\textbf{Student.} A type-I plate in a perpendicular field divides into normal and superconducting laminae, and their period is supposed to give the energy of the walls between them. But walls cost energy. Why doesn't the period grow without bound?

\textbf{Lecturer.} The flux has to spread out where it leaves the plate, and we shall find that the cost of this, per unit area of plate, is proportional to the period. We use SI units and four premises.
\begin{enumerate}
\item The plate fills $-d<y<0$ and is unbounded in $x$ and $z$. The applied field $H_a$ points along $y$, and $0<h<1$, where $h=H_a/H_c$ and $H_c$ is the thermodynamic critical field at the fixed temperature.
\item In the superconducting phase $\mathbf B=0$. In vacuum and in normal metal $\mathbf B=\mu_0\mathbf H$ and no current flows. Field energy apart, the normal phase has a free energy density higher by $\mu_0H_c^2/2$.
\item The pattern is independent of $z$ and has period $a$ in $x$, with one unbranched normal lamina per period. It is mirror symmetric about the middle of each lamina and about the midplane of the plate.
\item A wall costs $\sigma=\mu_0H_c^2\delta/2$ per unit area, which defines the length $\delta>0$. The wall thickness, the penetration depth and $\delta$ are small compared with the widths of the laminae, and $a\ll d$. Accordingly we treat the walls as sharp, charge each for the area it would have if straight, give the outer faces no surface energy, and solve for the field near each face as if the plate were a half-space.
\end{enumerate}

\textbf{Student.} At fixed applied field I would minimise a Gibbs energy.

\textbf{Lecturer.} The flux has no way round an unbounded plate. Since $\nabla\cdot\mathbf B=0$, each period carries the flux $\mu_0H_aa$ per unit length along $z$, whatever the pattern. The Legendre term $-H_a\int B_y\,dV$ is then the same for all patterns, and we may minimise, at fixed flux,
\begin{equation}\label{eq:F}
F=\frac{\mu_0}{2}\int H^2\,dV+\frac{\mu_0H_c^2}{2}V_n+\sigma A,
\end{equation}
where $V_n$ is the normal volume and $A$ the wall area.

\subsection*{The free boundary}

\textbf{Student.} The normal component of $\mathbf B$ is continuous, so a wall follows a field line. That already determines the field for any shape you draw. What selects the shape?

\textbf{Lecturer.} Push a wall element of area $dA$ a small distance $\xi$ into the superconductor. At fixed flux the magnetic pressure does work, and the field energy falls by $\mu_0H^2\xi\,dA/2$. The new normal volume costs $\mu_0H_c^2\xi\,dA/2$, and by the fourth premise the wall term is unchanged. So $F$ is stationary if
\begin{equation}\label{eq:wall}
|\mathbf H|=H_c\quad\text{on the walls.}
\end{equation}
Where the superconductor reaches a face of the plate it can retreat but cannot advance, and the same argument requires $|\mathbf H|\le H_c$. Deep in the plate the field in a normal lamina is uniform, hence equal to $H_c$, and flux conservation makes the lamina's width $ha$.

\textbf{Student.} Then let the laminae keep that width right up to the face.

\textbf{Lecturer.} In a wedge of opening angle $\gamma$ bounded by field lines, the potential varies with the distance $r$ from the tip as $r^{\pi/\gamma}$, and the field as $r^{\pi/\gamma-1}$. A square superconducting corner leaves $\gamma=3\pi/2$, so the field would diverge as $r^{-1/3}$. A finite, nonzero field at the tip, as \eqref{eq:wall} demands, needs $\gamma=\pi$. The normal lamina must therefore flare until its wall meets the face tangentially.

\subsection*{The conformal map}

\textbf{Student.} So we have Laplace's equation in a region of unknown shape. I can't map a region that I don't know.

\textbf{Lecturer.} You can work with its images in two other planes, because those are known. Take the half-cell $0<x<a/2$ at the upper face, with $x=0$ the middle of a normal lamina and $x=a/2$ the middle of a superconducting one, and leave out the superconductor. Define
\begin{equation}
\zeta=x+iy,\qquad u=\frac{H_y+iH_x}{H_c}.
\end{equation}
In this region $\nabla\cdot\mathbf H=0$ and $\nabla\times\mathbf H=0$ are the Cauchy--Riemann equations for $u(\zeta)$. Introduce the complex potential $W$ by
\begin{equation}
\frac{dW}{d\zeta}=u,\qquad W=\psi+i\phi .
\end{equation}
Then $\mathbf H=H_c\nabla\phi$ and $H_y=H_c\,\partial_x\psi$, and $\psi$ is constant along field lines. Put $\psi=0$ on $x=0$. The other side of the half-cell is a single field line, which climbs the wall, runs along the superconducting face and leaves along $x=a/2$. It has $\psi=ha/2$ because the half-cell carries half the flux of a period. So in the $W$ plane the half-cell is the strip $0<\psi<ha/2$, with $\phi\to\pm\infty$ as $y\to\pm\infty$.

Now follow $u$ round the boundary, seeking a solution in which it moves monotonically on each piece.
\begin{enumerate}
\item Down the line $x=0$, symmetry makes $u$ real; it goes from $h$ far above the plate to $1$ deep inside.
\item Up the wall, $u=e^{i\theta}$, where $\theta$, the angle of the field from the $y$ axis, grows from $0$ to $\pi/2$.
\item Along the face, $H_y=0$ and $u=is$; $s$ falls from $1$ to $0$ at $x=a/2$, where symmetry makes $H_x$ vanish.
\item Up the line $x=a/2$, $u$ is real and rises from $0$ to $h$.
\end{enumerate}
In the $u$ plane the half-cell is the quarter of the unit disc in the first quadrant. Condition \eqref{eq:wall} has turned the unknown wall into a circular arc.

\textbf{Student.} You still need the map from the quarter disc to the strip.

\textbf{Lecturer.} Squaring opens the quarter disc into the upper half disc, and $u^2/(1-u^2)^2=1/(u^2+u^{-2}-2)$ takes that onto the upper half plane. Rescale and shift so that $u=h$ goes to the origin:
\begin{equation}
R=\frac{(1-h^2)^2u^2}{(1-u^2)^2}-h^2=\frac{(u^2-h^2)(1-h^2u^2)}{(1-u^2)^2}.
\end{equation}
This is positive on the first piece of the boundary and negative on the other three. With $0\le\arg R\le\pi$, the function
\begin{equation}\label{eq:W}
W=-\frac{iha}{2\pi}\ln R
\end{equation}
therefore has $\psi=0$ on the first piece and $\psi=ha/2$ on the others. It also has $\phi\to+\infty$ at $u=h$ and $\phi\to-\infty$ at $u=1$, as required. We return to real space through $d\zeta=dW/u$:
\begin{equation}\label{eq:dz}
\begin{split}
\frac{d\zeta}{du}&=-\frac{iha}{\pi}\left[\frac1{u^2-h^2}-\frac{h^2}{1-h^2u^2}+\frac2{1-u^2}\right]\\
&=-\frac{iha}{\pi}\,\frac{(1-h^2)^2(1+u^2)}{(1-u^2)(u^2-h^2)(1-h^2u^2)}.
\end{split}
\end{equation}
Integrate from $u=0$, which is the point $\zeta=a/2$, continuing each function through the first quadrant:
\begin{equation}\label{eq:z}
\zeta=\frac a2+\frac{ia}{\pi}\left[\operatorname{artanh}\frac uh+h^2\operatorname{artanh}(hu)-2h\operatorname{artanh}u\right].
\end{equation}

\textbf{Student.} You assumed the route of $u$ round the boundary. Show me that \eqref{eq:z} really draws a flaring lamina.

\textbf{Lecturer.} For $0<u<h$ the bracket is real, so $x=a/2$. For $h<u<1$ its first term has gained $i\pi/2$, so $x=0$. For $u=is$ it is imaginary, so $y=0$. Setting $s=1$ and using $\arctan(1/h)=\pi/2-\arctan h$ puts the edge of the superconducting face at $x=a/2-b$, with
\begin{equation}\label{eq:b}
b=(1-h)\frac a2-\frac a\pi(1-h^2)\arctan h .
\end{equation}
This half-width is positive because $(1+h)\arctan h<\pi/2$. On the wall, $(1+u^2)/(1-u^2)=i\cot\theta$ and $(u^2-h^2)(1-h^2u^2)=u^2(1-h^2)^2(1+k^2\sin^2\theta)$, where $k=2h/(1-h^2)$. With $du=iu\,d\theta$, equation \eqref{eq:dz} becomes
\begin{equation}\label{eq:arc}
dx+i\,dy=\frac{ha}{\pi}\,\frac{(\sin\theta+i\cos\theta)\cot\theta}{1+k^2\sin^2\theta}\,d\theta .
\end{equation}
Integrate the real part from the edge, using $\arctan k=2\arctan h$:
\begin{equation}\label{eq:x}
x=\frac{ha}{2}+\frac{a}{2\pi}(1-h^2)\arctan(k\sin\theta).
\end{equation}
As $\theta\to0$ the half-width of the normal lamina tends to $ha/2$, as flux conservation required. There $y\simeq(ha/\pi)\ln\theta+\text{const}$, so the flare decays with depth over the length $ha/\pi$. The derivative \eqref{eq:dz} has no zero inside any of the four pieces, so the boundary is traced once, and by the argument principle the map is one-to-one. Finally $|u|\le1$ in the quarter disc, so the inequality on the face holds too.

\subsection*{The energy of the flare}

\textbf{Student.} Now you have to integrate $H^2$ over that region, and the integral diverges.

\textbf{Lecturer.} Cut the half-cell at $y=L_+$ and $y=-L_-$, far enough out for the field to be uniform, and measure energy per unit length along $z$ in units of $\mu_0H_c^2/2$. The field energy is $\int|u|^2\,dx\,dy$. Since $|u|^2$ is the Jacobian of $\zeta\mapsto W$, this is the area of a rectangle in the $W$ plane: $ha/2$ times the difference of $\phi$ between the cuts. Write
\begin{equation}
\phi\simeq hy+\phi_+\quad(y\to+\infty),\qquad \phi\simeq y+\phi_-\quad(y\to-\infty).
\end{equation}
The normal area is $haL_-/2+S$, where $S$ is the area added by the flare. The first two terms of \eqref{eq:F} thus add up to
\begin{equation}\label{eq:eps}
\frac{h^2a}{2}L_++haL_-+\varepsilon,\qquad \varepsilon=\frac{ha}{2}(\phi_+-\phi_-)+S .
\end{equation}
The terms that grow with the cuts are proportional to $a$, so per unit area of plate they do not depend on the period. We need the finite part $\varepsilon$.

Abbreviate $p=\ln(1+h)$, $m=\ln(1-h)$ and $q=\ln(1+h^2)$. For real $u$, equations \eqref{eq:W} and \eqref{eq:z} give $\phi=-ha\ln|R|/(2\pi)$ and
\begin{equation}
y=\frac a{2\pi}\left[\ln\frac{u+h}{|u-h|}+h^2\ln\frac{1+hu}{1-hu}-2h\ln\frac{1+u}{1-u}\right].
\end{equation}
For $u=h-\eta$ with $\eta\to0^+$ we have $|R|\simeq2h\eta(1+h^2)/(1-h^2)$, and the bracket approaches $\ln(2h/\eta)+h^2(q-p-m)-2h(p-m)$. The terms in $\ln\eta$ cancel in $\phi-hy$, leaving
\begin{equation}
\phi_+=\frac{ha}{2\pi}\left[(1+h)^2p+(1-h)^2m-(1+h^2)q-2\ln(2h)\right].
\end{equation}
For $u=1-\eta$ we have $R\simeq(1-h^2)^2/(4\eta^2)$, and the bracket in $y$ approaches $(1+h^2)(p-m)-2h\ln(2/\eta)$. The terms in $\ln\eta$ cancel in $\phi-y$, leaving
\begin{equation}
\phi_-=\frac a{2\pi}\left[4h\ln2-(1+h)^2p+(1-h)^2m\right].
\end{equation}
The difference is
\begin{equation}\label{eq:dphi}
\phi_+-\phi_-=\frac a{2\pi}\left[(1+h)^3p-(1-h)^3m-h(1+h^2)q-2h\ln(8h)\right].
\end{equation}

\textbf{Student.} The area $S$ won't come so cheaply. It has an arctangent under the integral.

\textbf{Lecturer.} From \eqref{eq:arc} and \eqref{eq:x}, $S=\int(x-ha/2)\,dy$ along the wall is
\begin{equation}
S=\frac{h(1-h^2)a^2}{2\pi^2}J,\qquad
J=\int_0^{\pi/2}\frac{\arctan(k\sin\theta)\cos^2\theta}{\sin\theta\,(1+k^2\sin^2\theta)}\,d\theta .
\end{equation}
Remove the arctangent with $\arctan(k\sin\theta)/\sin\theta=\int_0^kd\kappa/(1+\kappa^2\sin^2\theta)$. The resulting integrand is positive, so we may do the $\theta$ integral first. In partial fractions that integrand is
\begin{equation}
\frac1{k^2-\kappa^2}\left[\frac{1+k^2}{1+k^2\sin^2\theta}-\frac{1+\kappa^2}{1+\kappa^2\sin^2\theta}\right],
\end{equation}
and $\int_0^{\pi/2}d\theta/(1+k^2\sin^2\theta)=\pi/(2\sqrt{1+k^2})$. Then substitute $\kappa=2v/(1-v^2)$, for which $\sqrt{1+\kappa^2}=(1+v^2)/(1-v^2)$ and $v$ runs from $0$ to $h$:
\begin{equation}
J=\frac\pi2\int_0^k\frac{d\kappa}{\sqrt{1+k^2}+\sqrt{1+\kappa^2}}=\frac\pi2\int_0^h\left[\frac2{1-v^2}-\frac{1+h^2}{1-h^2v^2}\right]dv .
\end{equation}
The last integral equals $p-m-(1+h^2)(q-p-m)/(2h)$, so
\begin{equation}\label{eq:S}
S=\frac{(1-h^2)a^2}{8\pi}\left[(1+h)^2p+(1-h)^2m-(1+h^2)q\right].
\end{equation}
Both parts of $\varepsilon$ are proportional to $a^2$, and we define $f=2\varepsilon/a^2$. Insert \eqref{eq:dphi} and \eqref{eq:S} in \eqref{eq:eps}. In $4\pi f$ the coefficient of $p$ is $(1+h)^3[2h+(1-h)]$, that of $m$ is $(1-h)^3[-2h+(1+h)]$, and that of $q$ is $-(1+h^2)[2h^2+(1-h^2)]$. Hence
\begin{equation}\label{eq:f}
\begin{split}
4\pi f(h)={}&(1+h)^4\ln(1+h)+(1-h)^4\ln(1-h)\\
&-(1+h^2)^2\ln(1+h^2)-4h^2\ln(8h).
\end{split}
\end{equation}

\subsection*{The period}

\textbf{Student.} Those terms have both signs. If $f$ were negative, the period would still run away.

\textbf{Lecturer.} Across every horizontal section of the half-cell, $\int\operatorname{Re}u\,dx=ha/2$. Expand the squares below, use this fact, and you recover the definition of $\varepsilon$:
\begin{equation}
\varepsilon=\int_{y>0}|u-h|^2\,dx\,dy+\int_{y<0}|u-1|^2\,dx\,dy ,
\end{equation}
where the second integral covers the normal metal. So $f>0$.

One period contains two walls of height $d$ and, counting both faces, four half-cells. The part of the free energy per unit plate area that depends on $a$ is therefore
\begin{equation}\label{eq:Fa}
\frac1a\left(2\sigma d+4\varepsilon\,\frac{\mu_0H_c^2}2\right)=\mu_0H_c^2\left(\frac{\delta d}a+af\right).
\end{equation}
Its derivative vanishes at $\delta d/a^2=f$, and its second derivative is positive. The period of the Landau laminar structure is
\begin{equation}\label{eq:a}
a=\sqrt{\frac{d\,\delta}{f(h)}} .
\end{equation}

\textbf{Student.} But you charged for straight walls, and yours are curved.

\textbf{Lecturer.} By \eqref{eq:arc}, a flare is longer than its projection on the $y$ axis by
\begin{equation}\label{eq:l}
\ell=\frac{ha}\pi\int_0^{\pi/2}\frac{(1-\cos\theta)\cot\theta}{1+k^2\sin^2\theta}\,d\theta<\frac{ha}\pi(1-\ln2).
\end{equation}
For the bound, drop the denominator and put $c=\cos\theta$, which gives $\int_0^1c\,dc/(1+c)$. Four flares thus add less than the fraction $2(1-\ln2)ha/(\pi d)$ to the wall area. Moreover $\ell$ is proportional to $a$, so for this shape the added energy per unit plate area, $4\sigma\ell/a$, does not move the minimum.

\textbf{Student.} Can \eqref{eq:a} hold right to the ends of the field range?

\textbf{Lecturer.} For small $h$ the first two terms of \eqref{eq:f} sum to $7h^2+O(h^4)$ and the third is $-h^2+O(h^4)$. Then $4\pi f\simeq6h^2-4h^2\ln(8h)$, that is,
\begin{equation}
f\simeq\frac{h^2}\pi\ln\frac{e^{3/2}}{8h}\approx\frac{h^2}\pi\ln(0.56/h)\qquad(h\to0).
\end{equation}
Near $h=1$ the term $(1-h)^4\ln(1-h)$ does not contribute through second order. For the other three, the values at $h=1$ sum to $(16-4-12)\ln2=0$ and the first derivatives to $(32-8-24)\ln2+8-4-4=0$. The second derivatives sum to $(48-16-24)\ln2+28-16-12=8\ln2$, so
\begin{equation}
f\simeq\frac{\ln2}\pi(1-h)^2\qquad(h\to1).
\end{equation}
Since $f$ vanishes at both ends, the period \eqref{eq:a} diverges there. The premise $a\ll d$ restricts the result to fields for which $f(h)\gg\delta/d$.

As $h$ runs across the field range at fixed $d$ and $\delta$, the period \eqref{eq:a} follows the curve plotted here, in units of $\sqrt{d\,\delta}$ and on a logarithmic scale. It has a broad minimum of 6.6 in these units near $h=0.43$, so it changes little at intermediate fields and rises steeply only towards the two ends.

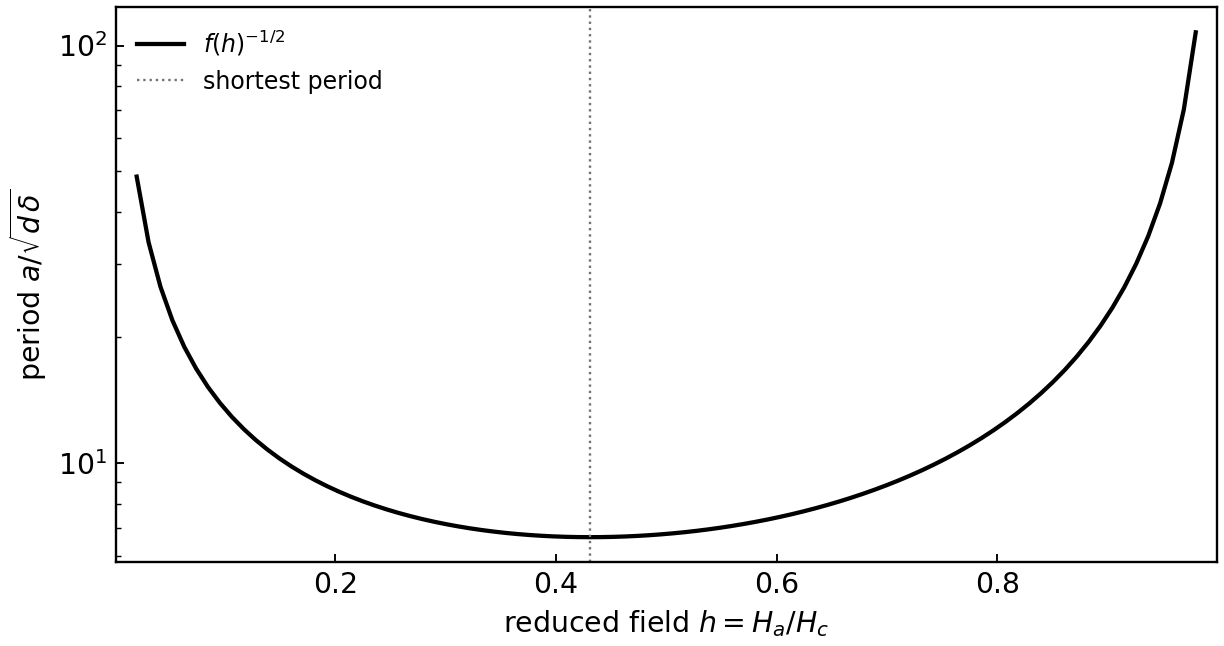

\subsection*{An inclined field}

\textbf{Student.} I want to use this on a tin disc, with the laminae aligned by an inclined field. That field has a component along the laminae, which your derivation lacks.

\textbf{Lecturer.} Let the applied field, with $H_a<H_c$, make an angle $\beta$ with the plane of the plate. Its components are $H_\perp=H_a\sin\beta$ along $y$ and $H_\parallel=H_a\cos\beta$ along $z$. We keep the other premises, so the laminae run along $z$, and we take $\sigma$ to be independent of the direction of the field within the wall. Nothing depends on $z$, so $\nabla\times\mathbf H=0$ gives $H_z=H_\parallel$ throughout the vacuum and the normal laminae that open into it.

The flux along $z$ does depend on the pattern, so for this component we must keep the Legendre term $-H_\parallel B_z$. It changes the energy density $\mu_0H_\parallel^2/2$ into $-\mu_0H_\parallel^2/2$ wherever the field is present. In the vacuum that is a constant. In the normal metal it lowers the cost per unit volume from $\mu_0H_c^2/2$ to $\mu_0(H_c^2-H_\parallel^2)/2$. The problem in the $xy$ plane is then the one we solved, with $H_c$ replaced by $H_*$ and with a new $h$:
\begin{equation}\label{eq:star}
H_*=\sqrt{H_c^2-H_\parallel^2},\qquad h=\frac{H_\perp}{H_*}.
\end{equation}

\textbf{Student.} Then $H_*$ cancels, as $H_c$ did, and \eqref{eq:a} stands.

\textbf{Lecturer.} No: the total field at a wall is still $(H_*^2+H_\parallel^2)^{1/2}=H_c$, so $\sigma$ keeps its value. The energy \eqref{eq:Fa} becomes $\mu_0(H_c^2\delta d/a+H_*^2af)$, with its minimum at $a^2=H_c^2\delta d/(H_*^2f)$. Since $H_\parallel=hH_*\cot\beta$, we have $H_c^2/H_*^2=1+h^2\cot^2\beta$, and
\begin{equation}\label{eq:delta}
\delta=\frac{a^2f(h)}{d\,(1+h^2\cot^2\beta)} .
\end{equation}
At $\beta=\pi/2$ this is \eqref{eq:a} again.

\subsection*{A numerical illustration}

\textbf{Student.} What would a reading of the period give for my disc?

\textbf{Lecturer.} In its place take a model type-I disc, wide enough to count as an unbounded plate, with an assumed critical field $\mu_0H_c$ of 20 mT. The $\delta$ we extract will be the model's, not a property of tin. Let the thickness be 2 mm and the applied field $\mu_0H_a$ be 18 mT, at 15 degrees to the plane of the disc. Suppose that the period reads 0.3 mm.

\textbf{Student.} Then $\mu_0H_\perp$ is 4.66 mT and $\mu_0H_\parallel$ is 17.4 mT. By \eqref{eq:star}, $\mu_0H_*$ is 9.88 mT and $h$ is 0.471. Couldn't I have set $h$ equal to the normal fraction of the face?

\textbf{Lecturer.} The two differ because of the flare. By \eqref{eq:b} the normal fraction of the face, $1-2b/a$, is 0.689, larger than the interior fraction $h$. The period is the same at every depth, so it needs no such correction.

\textbf{Student.} And is this disc thick enough? The ratio $a/d$ is 0.15.

\textbf{Lecturer.} The midplane lies 22 decay lengths $ha/\pi$ below each face, and by \eqref{eq:l} the flares add less than 1.4 per cent to the wall area. Equation \eqref{eq:f} gives 0.0224 for $f$, and the factor $1+h^2\cot^2\beta$ is 4.09. From \eqref{eq:delta} the model's wall length $\delta$ is 246 nm, which is 0.26 per cent of the width $2b$ of a superconducting stripe on the face. Its wall energy $\sigma$ is 0.0391 mJ/m$^2$.